# Debye–Bueche scattering from a random two-phase solid

## Statement

Pores fill a volume fraction $\phi$ of a solid, with $0<\phi<1$, and the two phases are arranged at random. Let the normalised correlation function of the arrangement be

$$\gamma(r)=e^{-r/a},$$

where $a$ is the correlation length. Then the scattered intensity is

$$I(Q)=\frac{8\pi a^3\,\phi(1-\phi)(\Delta\rho)^2}{(1+Q^2a^2)^2}.$$

Three consequences follow.

- A plot of $I^{-1/2}$ against $Q^2$ is a straight line, and its slope divided by its intercept is $a^2$.
- The interface area per unit volume is $S/V=4\phi(1-\phi)/a$.
- The mean chord is $\ell_p=a/(1-\phi)$ in the pores and $\ell_s=a/\phi$ in the solid.

**Conventions.** The wave vector transfer $Q$ is the length of $\mathbf Q=\mathbf k_{\text{out}}-\mathbf k_{\text{in}}$. The intensity $I(Q)$ is the elastic differential cross-section per unit sample volume and per steradian, so its unit is an inverse length. Polarisation factors have been divided out. The scattering length density is $\rho_p$ in the pores and $\rho_s$ in the solid, and $\Delta\rho=\rho_p-\rho_s$. The volume $V$ includes both phases, and $S$ is the area of the pore–solid interface, counted once.

**Premises.** Scattering is single (first Born approximation). The medium is statistically homogeneous and isotropic. The interface is sharp and piecewise smooth. Angle brackets denote an average over realisations of the medium.

The problems below prove these statements in order, and the last one applies them to a porous carbon film.

## Problem 1. From structure to intensity

Let $\chi(\mathbf x)$ be 1 in a pore and 0 in the solid. Define $\gamma$ by

$$\langle(\chi(\mathbf x)-\phi)(\chi(\mathbf x+\mathbf r)-\phi)\rangle=\phi(1-\phi)\,\gamma(r).$$

Show that $\gamma(0)=1$ and that, for $Q>0$ and an integrable $\gamma$ in a large sample,

$$I(Q)=4\pi\phi(1-\phi)(\Delta\rho)^2\int_0^\infty\gamma(r)\,\frac{\sin Qr}{Qr}\,r^2\,dr .$$

### Solution

At $\mathbf r=0$ the left side of the definition is the variance of $\chi$. The value $1-\phi$ occurs with probability $\phi$, and the value $-\phi$ with probability $1-\phi$. The variance is therefore

$$\phi(1-\phi)^2+(1-\phi)\phi^2=\phi(1-\phi),$$

which gives $\gamma(0)=1$.

The scattering length density splits into its mean and a fluctuation,

$$\rho(\mathbf x)=\bar\rho+\eta(\mathbf x),\qquad \eta=\Delta\rho\,(\chi-\phi).$$

In the Born approximation the amplitude is $\int_V\rho(\mathbf x)e^{-i\mathbf Q\cdot\mathbf x}d^3x$. The mean contributes $(2\pi)^3\bar\rho^2\delta(\mathbf Q)$ to the intensity per unit volume as the sample grows, so it drops out for $Q>0$. The cross terms vanish on averaging because $\langle\eta\rangle=0$. What remains is

$$I=\frac1V\int_V\!\int_V\langle\eta(\mathbf x)\eta(\mathbf y)\rangle\,e^{-i\mathbf Q\cdot(\mathbf x-\mathbf y)}\,d^3x\,d^3y .$$

The average depends on $\mathbf r=\mathbf x-\mathbf y$ alone. In a large sample one integration yields the factor $V$, and

$$I=\phi(1-\phi)(\Delta\rho)^2\int\gamma(r)\,e^{-i\mathbf Q\cdot\mathbf r}\,d^3r .$$

Since $\gamma$ depends on the distance and not on the direction, the exponential can be averaged over angles. With $t$ the cosine of the angle between $\mathbf Q$ and $\mathbf r$,

$$\frac12\int_{-1}^{1}\cos(Qrt)\,dt=\frac{\sin Qr}{Qr}.$$

The volume element $4\pi r^2dr$ completes the result.

## Problem 2. A medium with an exponential correlation

Cut space by random planes whose normals are uniformly distributed over directions and whose positions form a homogeneous Poisson process. Let a straight line meet on average $1/a$ planes per unit length. Declare each of the resulting cells a pore with probability $\phi$ and solid otherwise, independently of all other cells. Show that this mosaic has $\gamma(r)=e^{-r/a}$.

### Solution

The number of planes that cross a segment of length $r$ is a Poisson variable of mean $r/a$. No plane crosses it with probability

$$p=e^{-r/a}.$$

The cells are convex, because they are bounded by planes that extend through all space. Two points thus lie in the same cell precisely when no plane separates them, which happens with probability $p$.

If the points share a cell, both are in a pore with probability $\phi$. If they lie in different cells, both are in a pore with probability $\phi^2$. Hence

$$\langle\chi(\mathbf x)\chi(\mathbf x+\mathbf r)\rangle=\phi p+\phi^2(1-p)=\phi^2+\phi(1-\phi)p .$$

Subtracting $\phi^2$ and dividing by $\phi(1-\phi)$ leaves $\gamma=p=e^{-r/a}$.

The same result follows from a walk along a line. The walker meets planes at the rate $1/a$, and each plane opens a fresh cell. A walker in a pore therefore passes into the solid at the rate $(1-\phi)/a$, and one in the solid passes into a pore at the rate $\phi/a$. With the pore listed first, the matrix of rates is

$$G=\frac1a\begin{pmatrix}-(1-\phi)&1-\phi\\ \phi&-\phi\end{pmatrix}.$$

Its eigenvalues are $0$ and $-1/a$. The probability of being in a pore a distance $r$ after starting in one is

$$\left(e^{rG}\right)_{11}=\phi+(1-\phi)e^{-r/a}.$$

Multiplication by the starting probability $\phi$ reproduces the two-point average above.

The exponential form is thus realised by a definite three-dimensional structure for every $\phi$ between 0 and 1.

## Problem 3. The intensity and its straight line

For $\gamma=e^{-r/a}$, derive the closed form of $I(Q)$. Show that $I^{-1/2}$ is linear in $Q^2$, and find the radius of gyration $R_g$ defined by the small-$Q$ expansion $I=I_0(1-Q^2R_g^2/3+\dots)$.

### Solution

Start from the standard integral

$$\int_0^\infty e^{-sr}\sin Qr\,dr=\frac{Q}{s^2+Q^2},\qquad s>0 .$$

Differentiating with respect to $s$ and changing the sign gives

$$\int_0^\infty r\,e^{-sr}\sin Qr\,dr=\frac{2sQ}{(s^2+Q^2)^2}.$$

At $s=1/a$ the right side becomes $2Qa^3/(1+Q^2a^2)^2$. Problem 1 requires this integral times $4\pi/Q$, so

$$I(Q)=\frac{I_0}{(1+Q^2a^2)^2},\qquad I_0=8\pi a^3\phi(1-\phi)(\Delta\rho)^2 .$$

Taking the inverse square root yields

$$I^{-1/2}=I_0^{-1/2}+a^2I_0^{-1/2}\,Q^2 .$$

Call the intercept $A$ and the slope $B$. Then

$$a=\sqrt{B/A},\qquad I_0=A^{-2}.$$

The length $a$ depends on the ratio $B/A$, so an unknown constant factor in the intensity scale leaves it unchanged. The product $\phi(1-\phi)(\Delta\rho)^2$ needs the absolute scale.

At small $Q$ the intensity is $I_0(1-2Q^2a^2+\dots)$. Comparison with the definition of $R_g$ gives $R_g^2=6a^2$, or $R_g=\sqrt6\,a$.

## Problem 4. The interface area

Show that a needle of length $r$, dropped with random position and direction, crosses the interface on average $\frac r2\frac SV$ times. Deduce that

$$\gamma(r)=1-\frac{S}{V}\,\frac{r}{4\phi(1-\phi)}+o(r),$$

and hence that an exponential $\gamma$ implies $S/V=4\phi(1-\phi)/a$.

### Solution

Fix the direction $\mathbf u$ of the needle and consider an element $dS$ of the interface with unit normal $\mathbf n$. The starting points from which the needle crosses this element fill an oblique prism of volume $r|\mathbf u\cdot\mathbf n|\,dS$. The mean number of crossings is the sum of these volumes divided by $V$.

Now average over directions. With $\theta$ the angle between the needle and the normal,

$$\langle|\cos\theta|\rangle=\int_0^{\pi/2}\cos\theta\sin\theta\,d\theta=\frac12 .$$

The mean number of crossings is therefore $\frac r2\frac SV$. This step places no restriction on $r$.

For a short needle, two or more crossings contribute $o(r)$, since the interface is piecewise smooth. To first order, the mean number of crossings then equals the probability that the two ends lie in different phases.

The correlation function gives that same probability. One end is in a pore and the other in the solid with probability

$$2\left[\phi-\langle\chi(\mathbf x)\chi(\mathbf x+\mathbf r)\rangle\right]=2\phi(1-\phi)\left[1-\gamma(r)\right].$$

Equating the two expressions gives

$$2\phi(1-\phi)[1-\gamma(r)]=\frac r2\,\frac SV+o(r),$$

which is the stated expansion. The exponential has the initial slope $-1/a$. Comparing slopes,

$$\frac1a=\frac{S}{V}\,\frac{1}{4\phi(1-\phi)},\qquad\text{so}\qquad \frac SV=\frac{4\phi(1-\phi)}{a}.$$

The mosaic of Problem 2 confirms the factor. A line meets $1/a$ planes per unit length, and the cells on the two sides differ in phase with probability $2\phi(1-\phi)$. The line therefore crosses the interface $2\phi(1-\phi)/a$ times per unit length. Setting this equal to $\frac12\frac SV$ returns the same area.

## Problem 5. Mean chords

A long straight line through the medium is divided by the interface into pore chords and solid chords. Show that their mean lengths are $\ell_p=a/(1-\phi)$ and $\ell_s=a/\phi$, and find the distribution of the pore chords in the mosaic.

### Solution

On a line of length $L$ there are, by Problem 4, on average $\frac L2\frac SV$ crossings. They alternate between entering and leaving a pore. The number of pore chords is thus $\frac L4\frac SV$, up to an end correction that vanishes relative to the total as $L$ grows. Together these chords have the length $\phi L$. Hence

$$\ell_p=\frac{4\phi V}{S}=\frac{a}{1-\phi}.$$

The equally numerous solid chords share the length $(1-\phi)L$, so

$$\ell_s=\frac{4(1-\phi)V}{S}=\frac a\phi .$$

Adding the reciprocals gives

$$\frac1{\ell_p}+\frac1{\ell_s}=\frac1a .$$

The correlation length is therefore shorter than either mean chord.

In the mosaic, a walker inside a pore leaves it at the constant rate $(1-\phi)/a$. The probability that a pore chord exceeds the length $x$ is then

$$P(x)=e^{-(1-\phi)x/a}=e^{-x/\ell_p}.$$

A count of cells gives the same mean. A pore chord consists of $n$ successive cells with probability $(1-\phi)\phi^{n-1}$, and each cell contributes the mean length $a$. The sum is

$$a\sum_{n=1}^{\infty}n(1-\phi)\phi^{n-1}=\frac{a}{1-\phi}.$$

## Problem 6. Large-$Q$ limit and integrated intensity

Show that

$$\lim_{Q\to\infty}Q^4I(Q)=2\pi(\Delta\rho)^2\frac SV,\qquad \int_0^\infty Q^2I(Q)\,dQ=2\pi^2\phi(1-\phi)(\Delta\rho)^2,$$

and find the share $f(X)$ of the integral that comes from $Q<X/a$.

### Solution

For $Qa\to\infty$ the denominator of $I$ tends to $Q^4a^4$. Therefore

$$Q^4I\to\frac{8\pi\phi(1-\phi)(\Delta\rho)^2}{a}=2\pi(\Delta\rho)^2\,\frac{4\phi(1-\phi)}{a},$$

and the last fraction is $S/V$ by Problem 4.

For the integral, substitute $x=Qa$. The factor $a^3$ cancels, which leaves

$$8\pi\phi(1-\phi)(\Delta\rho)^2\int_0^\infty\frac{x^2}{(1+x^2)^2}\,dx .$$

With $x=\tan t$ the remaining integral becomes $\int_0^{\pi/2}\sin^2t\,dt=\pi/4$, and the stated value follows. It does not contain $a$: the integrated intensity depends on the amounts of the phases and on their contrast.

With a finite upper limit $X$ the same substitution gives

$$\int_0^X\frac{x^2}{(1+x^2)^2}\,dx=\frac12\left(\arctan X-\frac{X}{1+X^2}\right).$$

Dividing by $\pi/4$,

$$f(X)=\frac2\pi\left(\arctan X-\frac X{1+X^2}\right).$$

## Problem 7. Pores in a glassy carbon hard-mask film

A model hard-mask film for pattern transfer consists of glassy carbon with empty pores. X-ray scattering gives the following made-up readings, on an absolute scale and with the background removed.

| $Q$ (nm⁻¹) | $I$ (cm⁻¹) | $I^{-1/2}$ (cm$^{1/2}$) |
|---|---|---|
| 0.500 | 57.7 | 0.132 |
| 1.00 | 28.9 | 0.186 |
| 1.50 | 13.0 | 0.277 |
| 2.00 | 6.13 | 0.404 |

The carbon between the pores has an assumed mass density $d$ of 2.0 g/cm³. The mass of a carbon atom is $m_C$ = 12.011 amu. Each atom is taken to scatter as six free electrons, and the pores are stated to fill less than half of the film. Find the correlation length, the porosity, the interface area and the mean chords.

**Answer.** The model film has $a$ = 0.800 nm and $\phi$ = 0.300. Its interface area is 1050 m² per cm³ of film, or 750 m² per gram of carbon. The mean chords are 1.14 nm in the pores and 2.67 nm in the carbon.

### Solution

**Correlation length.** Draw the line of Problem 3 through the first and last readings:

$$B=\frac{I_4^{-1/2}-I_1^{-1/2}}{Q_4^2-Q_1^2},\qquad A=I_1^{-1/2}-BQ_1^2 .$$

The ratio $B/A$ gives $a$ = 0.800 nm, and the intercept gives $I_0$ = 77.6 cm⁻¹. The two middle readings were not used and can test the line. It predicts 28.9 and 13.0 cm⁻¹ for them, and both predictions agree with the readings to within one per cent.

The four readings are compared here with the straight line $A+BQ^2$ drawn through the first and last of them, with $I^{-1/2}$ plotted against $Q^2$. The two middle readings lie close to the line, which meets the vertical axis at $A$ = 0.113 cm$^{1/2}$.

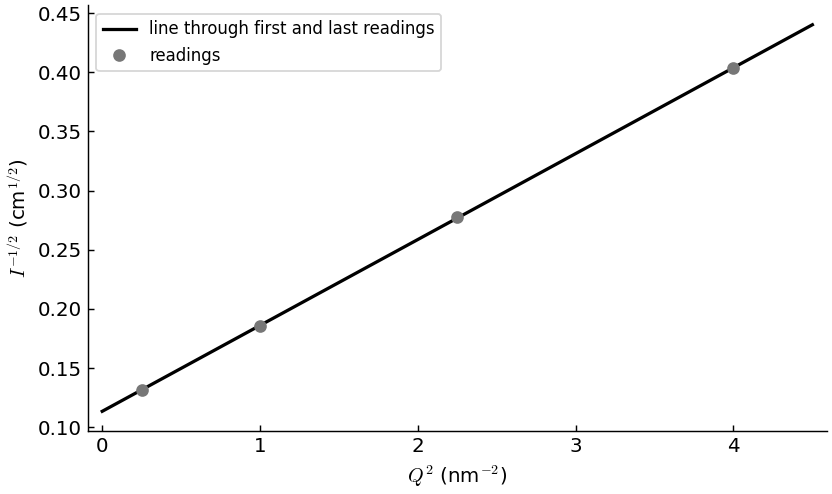

**Contrast.** The scattering length of a free electron is the classical electron radius,

$$r_e=\frac{e^2}{4\pi\varepsilon_0m_ec^2},$$

which is 2.82 fm. The electron density of the carbon is $n_e=6d/m_C$, or 602 nm⁻³. Since the pores are empty, $|\Delta\rho|=r_en_e$, which is 1.70 × 10¹¹ cm⁻².

**Porosity.** Solving $I_0$ for the volume fractions gives

$$w=\phi(1-\phi)=\frac{I_0}{8\pi a^3(\Delta\rho)^2},$$

with the value 0.210. The quadratic equation has the roots

$$\phi=\frac{1\pm\sqrt{1-4w}}2 .$$

They add up to 1, so they describe the same intensity with pores and solid exchanged. The scattering curve cannot choose between them. The stated condition $\phi<1/2$ selects the lower sign, and $\phi$ = 0.300.

**Area and chords.** Problem 4 gives $S/V$ = 1.05 nm⁻¹, which is the area per cm³ quoted in the answer. One unit volume of film contains the carbon mass $(1-\phi)d$. The area per unit mass is therefore

$$\frac{S}{V(1-\phi)d}=\frac{4\phi}{a\,d}=\frac{4}{\ell_s d}.$$

Problem 5 supplies the two mean chords. The carbon chord is the longer one because $\phi<1/2$.

**Role of the assumed density.** The length $a$ does not depend on $d$, but the porosity does. At fixed intensity $w$ varies as $d^{-2}$. A small fractional increase $\delta$ of the density changes $w$ by $-2w\delta$. Since $dw=(1-2\phi)\,d\phi$,

$$\frac{d\phi}{\phi}=-\frac{2(1-\phi)}{1-2\phi}\,\delta .$$

For this film the factor in front of $\delta$ has the magnitude 3.50. An error in the assumed density is thus magnified in the porosity.

**Role of the model curve.** The last reading lies at $X=Q_4a$ = 1.60. By Problem 6, the share of the integrated intensity below it is $f(X)$ = 0.358, less than half. An integral cut off at the last reading would therefore underestimate $\phi(1-\phi)$ by the factor $f(X)$. The fitted Debye–Bueche curve supplies the missing part, on the premise that the exponential correlation also holds at the shorter distances.